MEAN DISTANCE BETWEEN WALL HITS: 4(V/S) BY TWO ROUTES

A test value for phonon boundaries

A phonon code moves its particles in straight lines through a silicon cube of side a = 100 nm and reflects them at the walls. The average length of its flights can be tested against a value that contains no phonon speed and no property of silicon:

mean flight = 4(V/S).

Here V is the volume of the cavity and S its wall area. The premises are a phonon gas with uniform density and isotropic directions, straight motion from wall to wall without internal scattering, and a convex cavity. A flight is the straight path between two successive wall hits, and in the mean every flight counts once.

For the cube V = a³ and S = 6a², so the mean flight is 2a/3 = 66.7 nm.

Pause and predict. Which quantities would you need in order to count the wall hits of a gas during one second? Write them down, and note which of them you expect to cancel.

ROUTE 1: COUNT HITS IN TIME

Step 1. Hits on a small piece of wall.

Let the gas have n phonons per volume, all with speed v. Isotropy means that the phonons whose directions lie in a solid angle dΩ have density n dΩ/(4π). Let θ be the angle between their direction and the outward normal of a wall piece dA.

Pause and predict. Which region holds the phonons of this direction that will strike dA during a short time dt?

It is a slanted cylinder with base dA and slant length v dt. Its height is v dt cos θ, so its volume is v dt cos θ dA. The hits per area and time from this direction are therefore

n v cos θ dΩ/(4π).

Directions that approach the wall have θ between 0 and π/2. With dΩ = 2π sin θ dθ after integration over the azimuth, the total is

hits per area and time = (n v/2) ∫ cos θ sin θ dθ = (n v/2)(1/2) = n v/4.

One factor 1/2 comes from the integral. The other comes from 2π/(4π).

Step 2. Total hits and total distance.

Watch the whole gas for a time τ. It contains N = nV phonons. On average the walls receive

H = S n v τ/4

hits, and the phonons together travel the distance

N v τ = n V v τ.

Pause and predict. Divide the distance by the number of hits. Which symbols survive?

The quotient is 4(V/S). The density, the speed and the time have cancelled. One gap remains: the watch cuts some flights at its start and at its end.

Step 3. Close the gap.

Let D be the largest distance between two points of the cavity. Each phonon contributes at most two cut pieces, each no longer than D. The total length of the complete flights thus lies between N v τ − 2ND and N v τ. A phonon that hits the wall k times, with k at least 1, completes k − 1 flights, and a phonon without a hit completes none. The number of complete flights therefore lies between H − N and H. For large τ the mean flight is enclosed by

(N v τ − 2ND)/H and N v τ/(H − N).

Both bounds tend to 4(V/S) as τ grows, because H grows in proportion to τ while N and D stay fixed. Hence

mean flight = 4(V/S).

Step 4. Check that the walls leave the gas as it was.

The count used the same n and the same isotropy at all times. Reflection must therefore send phonons back with the flux of an isotropic gas, n v cos θ/(4π) per area, time and solid angle, where θ is now measured from the inward normal.

Pause and predict. Which law of diffuse reflection satisfies this?

The wall receives n v/4 phonons per area and time. If it returns each of them with probability cos θ/π per solid angle, the outgoing flux is (n v/4)(cos θ/π) = n v cos θ/(4π), as required. This is Lambert's cosine law. Specular reflection also qualifies: it reverses the normal component of each velocity, and so it turns the incoming half of an isotropic distribution into the outgoing half.

Several speeds change nothing in the quotient. If species j has density nⱼ and speed vⱼ, and each species stays uniform and isotropic, then both the hits and the distance contain the same sum Σ nⱼvⱼ, which cancels.

ROUTE 2: FILL THE CAVITY WITH PARALLEL CHORDS

This route replaces the clock by geometry, and it finds the factor four without the integral over θ.

Step 1. One direction at a time.

Choose a unit vector u and project the cavity along u onto a plane perpendicular to u. Call the area of this shadow A(u). Because the cavity is convex, the line parallel to u through a point of the shadow meets the cavity in a single chord. Let its length be ℓ.

Pause and predict. What does the integral of ℓ over the shadow give?

A thin tube with cross-section dA⊥ around the chord has volume ℓ dA⊥. The tubes fill the cavity once, so

∫ ℓ dA⊥ = V for every direction u.

Step 2. Give each chord its proper weight.

In a uniform isotropic gas, phonons with directions in dΩ form a uniform beam. The number that start a flight per unit time is proportional to dA⊥ dΩ, with the same factor for every part of the shadow and every direction. The mean flight is therefore

mean flight = [∫ dΩ ∫ ℓ dA⊥]/[∫ dΩ A(u)] = 4πV/(4πĀ) = V/Ā,

where Ā is the average of A(u) over all directions.

Pause and predict. For a single direction the mean chord is V/A(u). Why is the final answer V/Ā, and not the average of V/A(u)?

A direction with a large shadow starts more flights. Its weight is A(u), and this weight cancels the A(u) in the denominator before the average over directions is taken.

Step 3. Find the average shadow.

A wall piece dA with unit normal m projects onto the area |m·u| dA. A line through the interior of the shadow enters the convex cavity once and leaves it once, so the projected wall pieces cover the shadow twice:

A(u) = (1/2) ∫ |m·u| dA.

Now average over u. The average of |m·u| is some number k. Rotation of all directions u together leaves the average unchanged, so k is the same for every m. It follows that

Ā = kS/2

for every convex cavity, with one and the same k.

Pause and predict. Which body would give you k without any integration?

Take a sphere of radius r. Each of its shadows is a disc of area πr², and its surface is 4πr². Thus πr² = k(4πr²)/2, which gives k = 1/2 and

Ā = S/4.

This is Cauchy's shadow theorem. With the result of Step 2,

mean flight = V/Ā = 4(V/S).

Step 4. See it in the cube.

Let u have components u₁, u₂, u₃ along the cube edges. Two opposite faces of area a² cover the shadow with a²|u₁| each, and likewise for the other pairs. Half of the total is

A(u) = a²(|u₁| + |u₂| + |u₃|).

Each |uᵢ| averages to k = 1/2, so Ā = 3a²/2 and V/Ā = 2a/3, in agreement with the value at the start.

WHAT EACH ROUTE ASSUMES

Both routes assume straight flights and a gas that is uniform in space and isotropic in direction. Both give every flight the same weight.

Route 1 further assumes a bounded cavity, a steady state, and reflections that preserve the gas. It counts hits locally at the wall and uses no convexity. Its result therefore also covers a non-convex cavity in which these premises hold.

Route 2 assumes convexity twice: once so that each line gives a single chord, and once so that the wall covers the shadow twice. It needs no long observation time. A set of independent flights, started with the weight dA⊥ dΩ, satisfies its premises directly.

Isotropy deserves a test of its own.

Pause and predict. One phonon moves in the cube with specular walls. Does its own average flight approach 2a/3?

Each reflection changes the sign of one component of u and leaves |u₁|, |u₂| and |u₃| fixed. The phonon hits the pair of walls normal to edge i once per path length a/|uᵢ|. Its long-run average flight is therefore

a/(|u₁| + |u₂| + |u₃|).

For a unit vector the sum in the denominator lies between 1 and √3. The average thus lies between 57.7 nm and 100 nm, depending on the starting direction. A single specular path in the cube does not supply the isotropy that the theorem requires. An isotropic ensemble does: over equal path lengths its hits per length average to 3/(2a), and total distance divided by total hits is again 2a/3.

Isotropy is also a premise of the gas model that the elastic constants of silicon do not supply. In a cubic crystal, a shear wave along a cube axis of the lattice has stiffness C₄₄. A shear wave along a face diagonal, polarised in that face, has stiffness (C₁₁ − C₁₂)/2. With the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018), the ratio of the two wave speeds is √[2C₄₄/(C₁₁ − C₁₂)] = 1.25. An elastically isotropic solid would give 1. The value 2a/3 therefore tests a code that uses isotropic phonon directions.

USE THE RESULT AS A TEST

Step 1. Launch the flights.

Choose a starting point uniformly on the wall. By symmetry, one face of the cube suffices. Let μ = cos θ, measured from the inward normal. The cosine law gives μ the probability density 2μ between 0 and 1.

Pause and predict. How do you obtain μ from a random number w that is uniform between 0 and 1?

The probability of a value below μ is μ². Setting w = μ² gives μ = √w. The azimuth is uniform between 0 and 2π.

Step 2. Calculate what the code should find.

Measure lengths in units of a. Let p and q be the sizes of the two direction components parallel to the starting face, and let μ be the component normal to it. A flight is longer than s for the fraction (1 − ps)(1 − qs) of the starting points, as long as s is below 1/max(p, q, μ). Beyond this limit the fraction is zero. The integral of the fraction over s is the mean flight for that direction.

Split the directions by their largest component, and write ρ = √(1 + x² + y²) with x and y between 0 and 1.

If μ is largest, set (p, q, μ) = (x, y, 1)/ρ. The mean is ρ[1 − (x + y)/2 + xy/3]. The signs of the two parallel components give four such regions.

If p is largest, set (p, q, μ) = (1, y, x)/ρ. The mean is ρ(1/2 − y/6). With the case of largest q and the signs, there are eight such regions.

In both cases dΩ = dx dy/ρ³. Weighting with μ/π and adding all regions gives

mean flight/a = (4/π) ∫∫ [1 − (x + y)/2 + xy/3 + 2x(1/2 − y/6)] dx dy/ρ³.

The bracket reduces to 1 + (x − y)/2, and the part with x − y vanishes because x and y enter ρ symmetrically. The remaining integral of 1/ρ³ is the solid angle of a quarter of a cube face seen from the centre of the cube, 4π/24 = π/6. The result is (4/π)(π/6) = 2/3.

Step 3. Plant an error.

Suppose the code sets μ = w in place of μ = √w. The directions then leave the wall uniformly over the hemisphere.

Pause and predict. Does the mean flight become longer or shorter?

The weight μ/π is replaced by 1/(2π), which gives

wrong mean/a = (1/(2π)) ∫∫ [4(1 − (x + y)/2 + xy/3) + 8(1/2 − y/6)] dx dy/ρ².

For the cube this is 59.8 nm, shorter than the correct value by 10 percent. The faulty law sends more phonons along the wall, and in the cube this change shortens the mean.

Step 4. Decide how many flights reveal the error.

The mean square flight follows from the same fractions, integrated with weight 2s. With the cosine law,

mean of ℓ²/a² = (4/π) ∫∫ (1 − 2y/3 + xy/6) dx dy/ρ².

Subtracting (2/3)² gives the variance in units of a², and the standard deviation of one flight is 39.2 nm. For 10000 independent flights the standard error of the mean is this value divided by √10000, which is 0.39 nm. The planted error shifts the mean by 18 such standard errors, so this run separates the two launch laws.

Step 5. Try another shape.

Flatten the cube into a square plate with edges of 100 nm and a thickness d = 20 nm.

Pause and predict. Is the mean flight longer or shorter than the thickness?

With V = a²d and S = 2a² + 4ad,

4(V/S) = 2ad/(a + 2d) = 28.6 nm.

The mean is longer than the thickness, because the factor 2a/(a + 2d) exceeds 1 when a is larger than 2d. As a grows at fixed d, the mean tends to 2d.

How wide must the plate be for its mean flight to exceed the thickness, and to come close to 2d? The plot shows 2ad/(a + 2d) against the edge a, with the thickness held at d = 20 nm. The curve crosses the thickness at a = 2d = 40 nm, then flattens towards 2d and still lies slightly below it at the right edge.

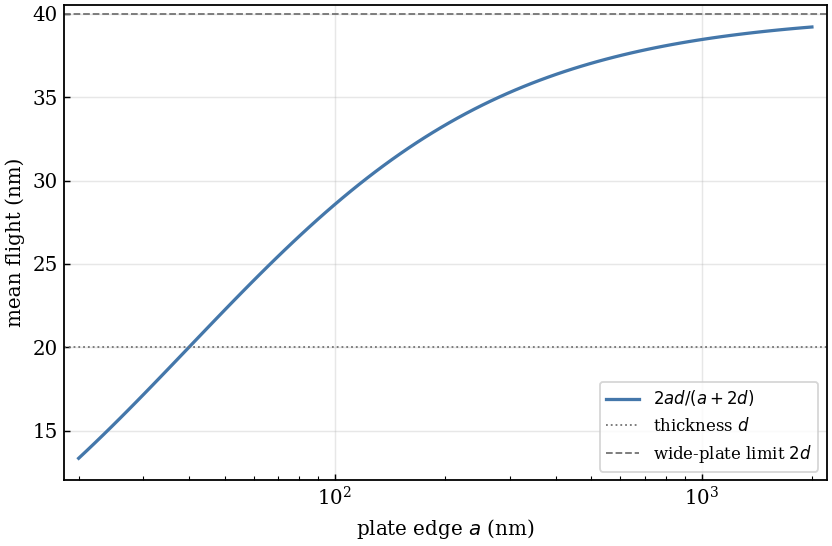

